# A photon's second chance in hot silicon

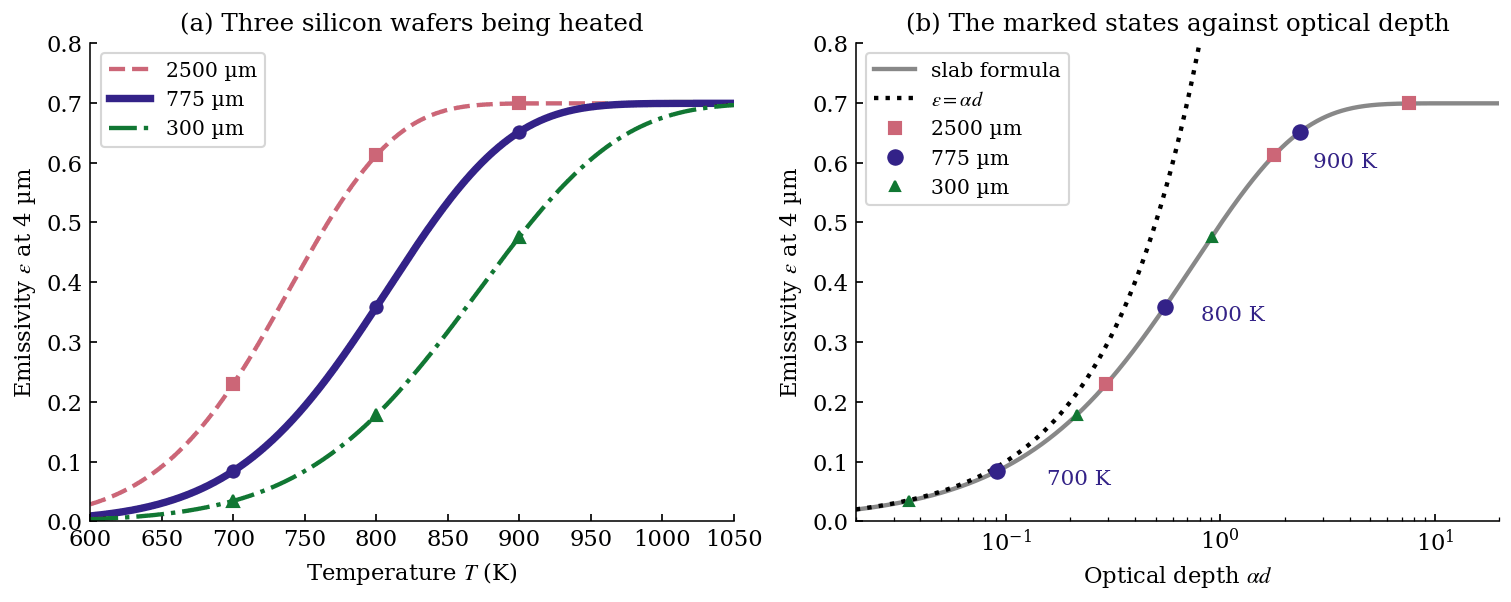

Let's follow one 4 µm photon inside the 775 µm wafer, bare and polished on both sides. The wafer is at 700 K, and the photon has just reached the top face head-on, the direction this emissivity describes. Its chance of getting out is the height of the plateau, about 0.7.

Suppose it had only this one try. The blue 700 K circle in the right panel sits at an optical depth of about 0.09, so the emissivity would be roughly $0.7\times0.09\approx0.06$. Now read the circle's actual height. The excess is light that was turned back at least once before leaving. Our photon, if reflected, survives the crossing with probability $e^{-0.09}\approx0.91$, then tries again. Nearly every photon on this head-on path gets out somewhere, which is why the circle almost touches the dotted line: reflection has dropped out.

Heat the wafer to 900 K and go to the top blue circle. Thermally created electrons and holes have raised the optical depth to about 2.4. The same reflected photon now survives the crossing with probability $e^{-2.4}\approx0.09$. The face hasn't changed, but its refusal has become nearly final.

This model omits some carrier absorption, so real wafers probably make this change several tens of kelvin earlier.